# The entropic anomaly of the overdamped limit

**Model and conventions.** A particle of mass $m$ moves in $d$ dimensions in a periodic box, so that integrations by parts in position leave no boundary terms. It feels a force $\mathbf F(\mathbf x)$ and is coupled, through a constant friction coefficient $\zeta$ and white noise, to a bath of prescribed temperature $T(\mathbf x)>0$. Both $\mathbf F$ and $T$ are smooth, periodic, and independent of time and of $m$. With $\theta=k_BT$ and a standard Wiener process $\mathbf W$, the Langevin equations are

$$d\mathbf x=\mathbf v\,dt,\qquad m\,d\mathbf v=(\mathbf F-\zeta\mathbf v)\,dt+\sqrt{2\zeta\theta(\mathbf x)}\,d\mathbf W .$$

The noise acts on the velocity and its amplitude does not depend on the velocity, so the Itô and Stratonovich readings agree. The density $P(\mathbf x,\mathbf v,t)$ is normalised to one, is taken to decay rapidly at large velocity, and obeys the Kramers equation

$$\partial_tP+\mathbf v\cdot\nabla P+\frac{\mathbf F}{m}\cdot\nabla_vP=\frac1\tau\nabla_v\cdot\mathbf A,\qquad \mathbf A=\mathbf vP+\frac{\theta}{m}\nabla_vP. \tag{1}$$

Here $\nabla$ is the position gradient at fixed $\mathbf v$. The relaxation time, thermal speed, inertial length and diffusion coefficient are

$$\tau=\frac m\zeta,\qquad c=\sqrt{\frac\theta m},\qquad \ell=c\tau=\frac{\sqrt{m\theta}}{\zeta},\qquad D=\frac\theta\zeta=c\ell=\frac{\ell^2}{\tau}.$$

The position density is $\rho=\int P\,d\mathbf v$, and $\langle f\rangle=\int\rho f\,d\mathbf x$. All rates are per particle. The overdamped limit is $m\to0$ at fixed $\zeta$, $\mathbf F$ and $T$.

## Problem 1. Entropy production with inertia

Let $q(\mathbf x)$ be the heat delivered to the bath per unit volume and time, defined as the kinetic energy removed by the right side of (1). With $S=-k_B\int P\ln P\,d\mathbf x\,d\mathbf v$, the entropy production rate is

$$\sigma_K=\frac{dS}{dt}+\int\frac qT\,d\mathbf x .$$

Write $\sigma_K$ as the integral of a non-negative quantity.

**Solution.** One integration by parts in velocity gives

$$q=-\frac1\tau\int\frac{mv^2}{2}\,\nabla_v\cdot\mathbf A\,d\mathbf v=\zeta\int\mathbf v\cdot\mathbf A\,d\mathbf v .$$

The two streaming terms on the left of (1) describe a divergence-free flow in phase space, which leaves $S$ unchanged. The right side gives

$$\frac{dS}{dt}=-\frac{k_B}{\tau}\int\ln P\;\nabla_v\cdot\mathbf A\,d\mathbf x\,d\mathbf v=\frac{k_B}{\tau}\int\mathbf A\cdot\frac{\nabla_vP}{P}\,d\mathbf x\,d\mathbf v .$$

Since $1/\tau=(\zeta/\theta)(\theta/m)$ and $1/T=k_B/\theta$, the two contributions share the factor $k_B\zeta\mathbf A/\theta$. It multiplies $\mathbf v+(\theta/m)\nabla_vP/P=\mathbf A/P$, so

$$\sigma_K=k_B\int\frac\zeta\theta\,\frac{|\mathbf A|^2}{P}\,d\mathbf x\,d\mathbf v\ \ge 0. \tag{2}$$

## Problem 2. Two velocity modes

Put $\mathbf u=\mathbf v/c$, and let $M=(2\pi c^2)^{-d/2}e^{-u^2/2}$ be the local Maxwell distribution. An overbar denotes the velocity average with $M$ at fixed position.

(a) Find the action of the right side of (1) on $P=\rho Mg$.

(b) For vectors $\mathbf a$ and $\mathbf b$ independent of $\mathbf u$, show that

$$h_1=\mathbf u\cdot\mathbf a,\qquad h_3=(u^2-d-2)\,\mathbf u\cdot\mathbf b$$

are eigenfunctions of the resulting operator.

(c) Find their averages with $\mathbf u$, with $u^2\mathbf u$ and with each other.

**Solution.** (a) Because $\nabla_vM=-\mathbf vM/c^2$, the term $\mathbf vP$ in $\mathbf A$ cancels against the derivative of $M$. What remains is

$$\mathbf A=c\rho M\,\nabla_ug,\qquad \nabla_v\cdot\mathbf A=\rho M\,\mathcal Lg,\qquad \mathcal L=\nabla_u^2-\mathbf u\cdot\nabla_u. \tag{3}$$

Integration by parts gives, for functions $f$ and $g$ of polynomial growth,

$$\overline{\nabla_uf\cdot\nabla_ug}=-\overline{f\,\mathcal Lg}. \tag{4}$$

With $f=g$ this shows that a solution of $\mathcal Lg=0$ is constant in $\mathbf u$.

(b) A linear function has zero Laplacian, so $\mathcal Lh_1=-h_1$. For the cubic term, $\nabla_u^2(u^2\,\mathbf u\cdot\mathbf b)=2(d+2)\,\mathbf u\cdot\mathbf b$, while $\mathbf u\cdot\nabla_u$ multiplies it by 3. Hence

$$\mathcal Lh_3=\left[2(d+2)-3u^2+(d+2)\right]\mathbf u\cdot\mathbf b=-3h_3 .$$

The two modes relax at the rates $1/\tau$ and $3/\tau$.

(c) The integral of $\nabla_u\cdot(\mathbf u\,u^{2n}M)$ vanishes, which gives $\overline{u^{2n+2}}=(d+2n)\,\overline{u^{2n}}$. Thus

$$\overline{u^2}=d,\qquad\overline{u^4}=d(d+2),\qquad\overline{u^6}=d(d+2)(d+4).$$

Isotropy gives $\overline{f(u^2)\,u_iu_j}=\delta_{ij}\,\overline{f(u^2)\,u^2}/d$. It follows that

$$\overline{\mathbf u\,h_1}=\mathbf a,\qquad\overline{\mathbf u\,h_3}=0,\qquad\overline{u^2\mathbf u\,h_1}=(d+2)\,\mathbf a,\qquad\overline{u^2\mathbf u\,h_3}=2(d+2)\,\mathbf b, \tag{5}$$

where the last coefficient is $(d+2)(d+4)-(d+2)^2$. Scalar products of (5) with $\mathbf a$ and $\mathbf b$ then yield

$$\overline{h_1^2}=|\mathbf a|^2,\qquad\overline{h_1h_3}=0,\qquad\overline{h_3^2}=2(d+2)\,|\mathbf b|^2. \tag{6}$$

## Problem 3. The distribution at small mass

Consider times $t\gg\tau$ after the preparation. Assume that, at fixed $\mathbf u$, the ratio $P/M$ has an expansion in powers of $\sqrt m$ that may be differentiated and integrated term by term, with $\rho>0$ varying on a time scale independent of $m$. Find the first correction to the local Maxwell distribution and the limiting equation for $\rho$.

**Solution.** At fixed $\mathbf u$, the time derivative in (1) is of order $m^0$, the streaming terms are of order $m^{-1/2}$, and the right side is of order $m^{-1}$. At leading order the right side must vanish by itself, and by Problem 2(a) the velocity distribution is then $M$. We therefore write

$$P=\rho M(1+\phi),\qquad\phi=\phi_1+\phi_2+\dots,\qquad\phi_n\propto m^{n/2},\qquad\overline{\phi_n}=0 .$$

In leading-order formulas $\rho$ stands for its limit as $m\to0$.

At order $m^{-1/2}$ the streaming terms act on $\rho M$. With $\nabla\ln M=\tfrac12(u^2-d)\nabla\ln T$ they give

$$\rho M\,\mathbf v\cdot\left[\nabla\ln\rho+\frac{u^2-d}{2}\nabla\ln T-\frac{\mathbf F}{\theta}\right].$$

Splitting $\tfrac12(u^2-d)=1+\tfrac12(u^2-d-2)$ turns this into $c\rho M\,(h_1+\tfrac12h_3)$, with

$$\mathbf a=\nabla\ln(\rho\theta)-\frac{\mathbf F}{\theta},\qquad\mathbf b=\frac{\nabla T}{T}. \tag{7}$$

By (3) the right side of (1) at this order is $\rho M\,\mathcal L\phi_1/\tau$, so $\mathcal L\phi_1=\ell\,(h_1+\tfrac12h_3)$. Dividing each mode by its eigenvalue gives

$$\phi_1=-\ell\left(h_1+\tfrac16h_3\right). \tag{8}$$

No constant is added, because both modes are odd in $\mathbf u$ and $\overline{\phi_1}=0$. At thermal velocities the correction is small when $\ell|\mathbf a|\ll1$ and $\ell|\mathbf b|\ll1$.

Integrating (1) over velocity gives $\partial_t\rho+\nabla\cdot\mathbf J=0$ with $\mathbf J=c\rho\,\overline{\mathbf u\phi}$. By (5) the mode $h_3$ carries no particle current. With $c\ell=D$ the limit is the overdamped Fokker–Planck equation

$$\partial_t\rho=-\nabla\cdot\mathbf J,\qquad\mathbf J=-D\rho\,\mathbf a=\frac{\rho\mathbf F-\nabla(\theta\rho)}{\zeta}. \tag{9}$$

## Problem 4. Entropy production of the overdamped equation

The current (9) can be written $\mathbf J=\rho(\mathbf F-\nabla\theta)/\zeta-D\nabla\rho$. The overdamped description assigns to the particle the entropy $S_x=-k_B\int\rho\ln\rho\,d\mathbf x$, and to the bath the work of the effective force $\mathbf F-\nabla\theta$ divided by the local temperature. Evaluate

$$\sigma_{\rm od}=\frac{dS_x}{dt}+\int\frac{\mathbf J\cdot(\mathbf F-\nabla\theta)}{T}\,d\mathbf x .$$

**Solution.** The continuity equation and an integration by parts give $dS_x/dt=-k_B\int\mathbf J\cdot\nabla\ln\rho\,d\mathbf x$. The expression for the current gives

$$-\nabla\ln\rho=\frac{\mathbf J}{D\rho}-\frac{\mathbf F-\nabla\theta}{\theta}.$$

The second term cancels the bath contribution, leaving

$$\sigma_{\rm od}=k_B\int\frac{|\mathbf J|^2}{D\rho}\,d\mathbf x=k_B\left\langle D\,|\mathbf a|^2\right\rangle. \tag{10}$$

This rate vanishes in a state without particle current, whatever the temperature profile.

## Problem 5. The anomaly

Take the limit $m\to0$ of (2) under the premises of Problem 3 and compare it with (10).

**Solution.** Insert $\mathbf A=c\rho M\nabla_u\phi$ into (2). Since $\zeta c^2/\theta=1/\tau$,

$$\sigma_K=\frac{k_B}{\tau}\left\langle\overline{\frac{|\nabla_u\phi|^2}{1+\phi}}\right\rangle .$$

The prefactor is of order $1/m$, and $|\nabla_u\phi_1|^2$ is of order $m$, so their product has a finite limit. Terms containing $\phi_2$, or $\phi_1$ from the denominator, carry further powers of $\sqrt m$ and drop out. Equations (4), (8) and (6) give

$$\overline{|\nabla_u\phi_1|^2}=-\overline{\phi_1\mathcal L\phi_1}=\ell^2\,\overline{\left(h_1+\tfrac16h_3\right)\left(h_1+\tfrac12h_3\right)}=\ell^2\left[|\mathbf a|^2+\frac{d+2}{6}\,|\mathbf b|^2\right].$$

The mass cancels in $\ell^2/\tau=D$. The first term reproduces (10). In the second, $D|\mathbf b|^2=k_B|\nabla T|^2/(\zeta T)$. Therefore

$$\boxed{\ \lim_{m\to0}\sigma_K=\sigma_{\rm od}+\sigma_{\rm an},\qquad\sigma_{\rm an}=\frac{d+2}{6}\,k_B^2\left\langle\frac{|\nabla T|^2}{\zeta T}\right\rangle\ } \tag{11}$$

The extra rate $\sigma_{\rm an}$ is the entropic anomaly. It is the position average of the local rate

$$r(\mathbf x)=\frac{d+2}{6}\,\frac{k_B^2\,|\nabla T|^2}{\zeta T}=\frac{d+2}{6}\,k_BD\,\frac{|\nabla T|^2}{T^2}. \tag{12}$$

The coefficient $(d+2)/6$ equals $1/2$, $2/3$ and $5/6$ for $d=1$, 2 and 3. The anomaly is independent of the mass, depends on the force through $\rho$ alone, and is positive for every non-uniform temperature profile.

Taking the limit and computing the entropy production thus do not commute. The mode $h_3$ is absent from (9), and its amplitude vanishes as $\sqrt m$. Its contribution to the entropy production, however, is its squared amplitude times its relaxation rate $3/\tau$, and this product does not depend on $m$.

## Problem 6. The heat current behind the anomaly

Find the limit of the kinetic energy current $\mathbf j_E=\int\tfrac12mv^2\,\mathbf v\,P\,d\mathbf v$. Use it to recover $\sigma_{\rm an}$ from the heat exchanged with the bath in a stationary state with $\mathbf J=0$.

**Solution.** The Maxwell part of $P$ is even in velocity and contributes nothing, so $\mathbf j_E=\tfrac12\theta c\rho\,\overline{u^2\mathbf u\,\phi}$. Equations (8) and (5) give the limit

$$\mathbf j_E=-\frac{\theta\rho D}{2}\left[(d+2)\,\mathbf a+\frac{d+2}{3}\,\mathbf b\right]=\frac{d+2}{2}\,\theta\,\mathbf J-\kappa\nabla T,\qquad\kappa=\frac{d+2}{6}\,k_B\rho D. \tag{13}$$

The first term is energy carried along with the particle current. The second is a Fourier heat current with conductivity $\kappa$, carried by the mode $h_3$.

Multiplying (1) by $\tfrac12mv^2$ and integrating over velocity gives the balance of the kinetic energy density $e$:

$$\partial_te+\nabla\cdot\mathbf j_E=\mathbf F\cdot\mathbf J-q .$$

In a stationary state with $\mathbf J=0$ this reduces to $q=\nabla\cdot(\kappa\nabla T)$. Since $dS/dt=0$ there, the definition in Problem 1 gives

$$\lim_{m\to0}\sigma_K=\int\frac{\nabla\cdot(\kappa\nabla T)}{T}\,d\mathbf x=\int\kappa\,\frac{|\nabla T|^2}{T^2}\,d\mathbf x. \tag{14}$$

With $\kappa$ from (13), the integrand is $\rho r$, in agreement with (11). The anomaly is the entropy produced by heat conduction through the velocity of the particle.

## Problem 7. A stationary state without current

Let $\mathbf F=0$ and $T=T_0(1+\eta\sin kx)$ with $0<\eta<1$, in a box whose length along $x$ is one period $\Lambda=2\pi/k$. Take $\rho$, $\kappa$ and $q$ as integrated over the other coordinates. Find the stationary density, both entropy production rates, and the heat $\dot Q$ carried per unit time from the warm half of the box to the cold half.

**Solution.** By (9) the current vanishes when $\rho T$ is constant. The mean of $1/(1+\eta\sin kx)$ over a period is $1/s$, with $s=\sqrt{1-\eta^2}$. The normalised stationary density is therefore

$$\rho=\frac{s}{\Lambda\,(1+\eta\sin kx)},$$

and (10) gives $\sigma_{\rm od}=0$.

Because $\rho D$ is constant, so is the conductivity, and the heat follows from the second derivative of $T$:

$$\kappa=\frac{d+2}{6}\,\frac{k_B^2T_0\,s}{\zeta\Lambda},\qquad q=\kappa\,\frac{d^2T}{dx^2}=-\kappa k^2\,(T-T_0).$$

The particle takes up heat where $T>T_0$ and releases it where $T<T_0$. Integrating $q$ over the cold half gives

$$\dot Q=2\kappa kT_0\eta=\frac{d+2}{6\pi}\,\frac{k_B^2T_0^2k^2\eta s}{\zeta}. \tag{15}$$

Equation (14) gives

$$\sigma_{\rm an}=\kappa k^2\int_0^\Lambda\left(\frac{T_0}{T}-1\right)dx=\frac{d+2}{6}\,\frac{k_B^2T_0k^2}{\zeta}\,(1-s).$$

The steepest gradient, $G=\eta kT_0$, occurs at $x=0$, where $T=T_0$. With $1-s=\eta^2/(1+s)$ the result becomes

$$\sigma_{\rm an}=\frac{r_0}{1+s},\qquad r_0=r(0)=\frac{d+2}{6}\,\frac{k_B^2G^2}{\zeta T_0}. \tag{16}$$

The stationary entropy production rate is plotted against the amplitude $\eta$ at fixed $T_0$, $k$ and $\zeta$, in units of $\sigma_*=(d+2)k_B^2T_0k^2/(6\zeta)$, so that $\sigma_{\rm an}/\sigma_*=1-s$ and $r_0/\sigma_*=\eta^2$. The overdamped rate is zero at every amplitude, whereas the anomaly grows steadily with $\eta$. It follows $r_0/2$ for a weak modulation and approaches $r_0$ only as $\eta\to1$, where the temperature of the coldest point tends to zero.

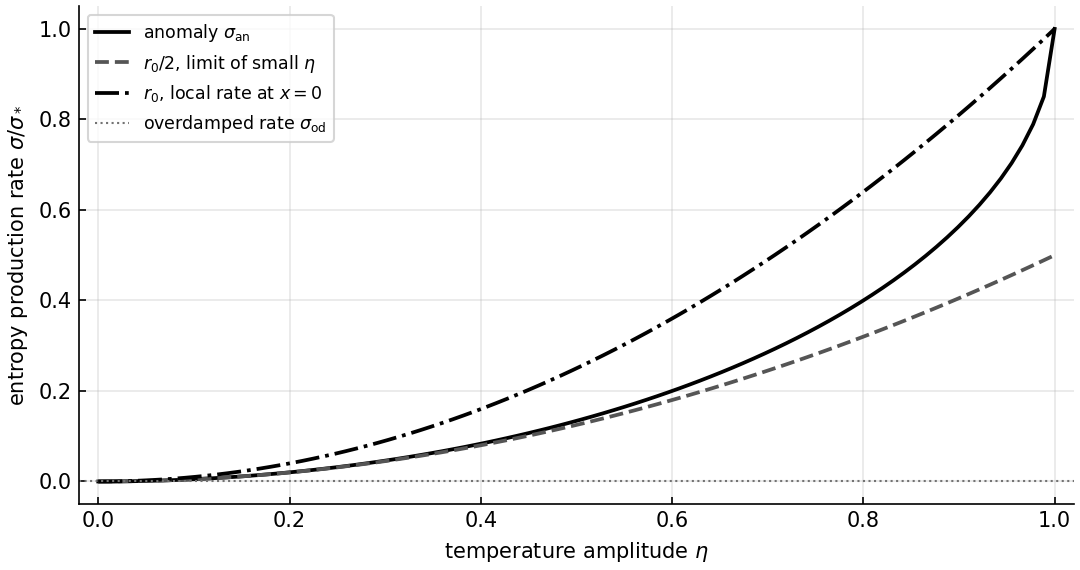

## Problem 8. A silica bead in water

A silica bead of diameter $2R$ = 1 µm is suspended in the water of a wafer rinse, at a place where the temperature is $T_0$ = 300 K and its gradient is $G$ = 1 K/µm. Model it by (1) for its three translational coordinates, with $\mathbf F=0$ and the Stokes coefficient $\zeta=6\pi\mu R$. The model has an assumed constant viscosity $\mu$ = 0.001 Pa s and an assumed bead density of 2000 kg/m³. The temperature follows the profile of Problem 7, with steepest gradient $G$ and an assumed period $\Lambda$ = 60 µm.

(a) Check that the expansion parameters are small.

(b) Find the local anomalous rate in the gradient $G$.

(c) Find the constant force that would produce entropy at the same rate at uniform temperature.

(d) Find the stationary entropy production and the heat carried.

**Solution.** All values below are those of the model.

(a) At $T_0$ the scales are:

| Quantity | Value |
|---|---|
| Friction coefficient $\zeta$ | 9.42 × 10⁻⁹ kg/s |
| Mass $m$ | 1.05 × 10⁻¹⁵ kg |
| Relaxation time $\tau$ | 111 ns |
| Inertial length $\ell$ | 0.221 nm |
| Diffusion coefficient $D$ | 0.439 µm²/s |

The temperature amplitude is $G/k$ = 9.55 K, so $\eta$ = 0.0318. In the stationary state $\mathbf a=0$. The amplitude of the other mode is set by $\ell G/T_0$ = 7.37 × 10⁻⁷, and the inertial length compares with the scale of the profile as $\ell k$ = 2.31 × 10⁻⁵. Both numbers are far below one.

(b) For $d=3$, equation (16) gives

$$r_0=\frac56\,\frac{k_B^2G^2}{\zeta T_0}.$$

Its value is $r_0$ = 5.62 × 10⁻²⁹ W/K, or $r_0/k_B$ = 4.07 × 10⁻⁶ s⁻¹. At this rate an entropy $k_B$ is produced in 2.46 × 10⁵ s.

(c) At uniform temperature $T_0$ and uniform density, a constant force $F$ drives the current $J=\rho F/\zeta$, and (10) gives $\sigma_{\rm od}=F^2/(\zeta T_0)$. Equating this to $r_0$ gives $F=\sqrt{5/6}\,k_BG$ = 1.26 × 10⁻¹⁷ N, independent of the friction coefficient.

(d) The stationary bead has no particle current, so the overdamped description gives $\sigma_{\rm od}=0$. By (15) the bead nevertheless carries $\dot Q$ = 1.68 × 10⁻²⁵ W from the warm half of the profile to the cold half. By (11) and (16), the small-mass limit of its entropy production is $\sigma_{\rm an}$ = 2.81 × 10⁻²⁹ W/K, or $\sigma_{\rm an}/k_B$ = 2.04 × 10⁻⁶ s⁻¹. This is about half of $r_0$, because the bead also visits the flatter parts of the profile. The assumed bead density enters $m$, $\tau$ and $\ell$, and it cancels from $r_0$, $\dot Q$ and $\sigma_{\rm an}$.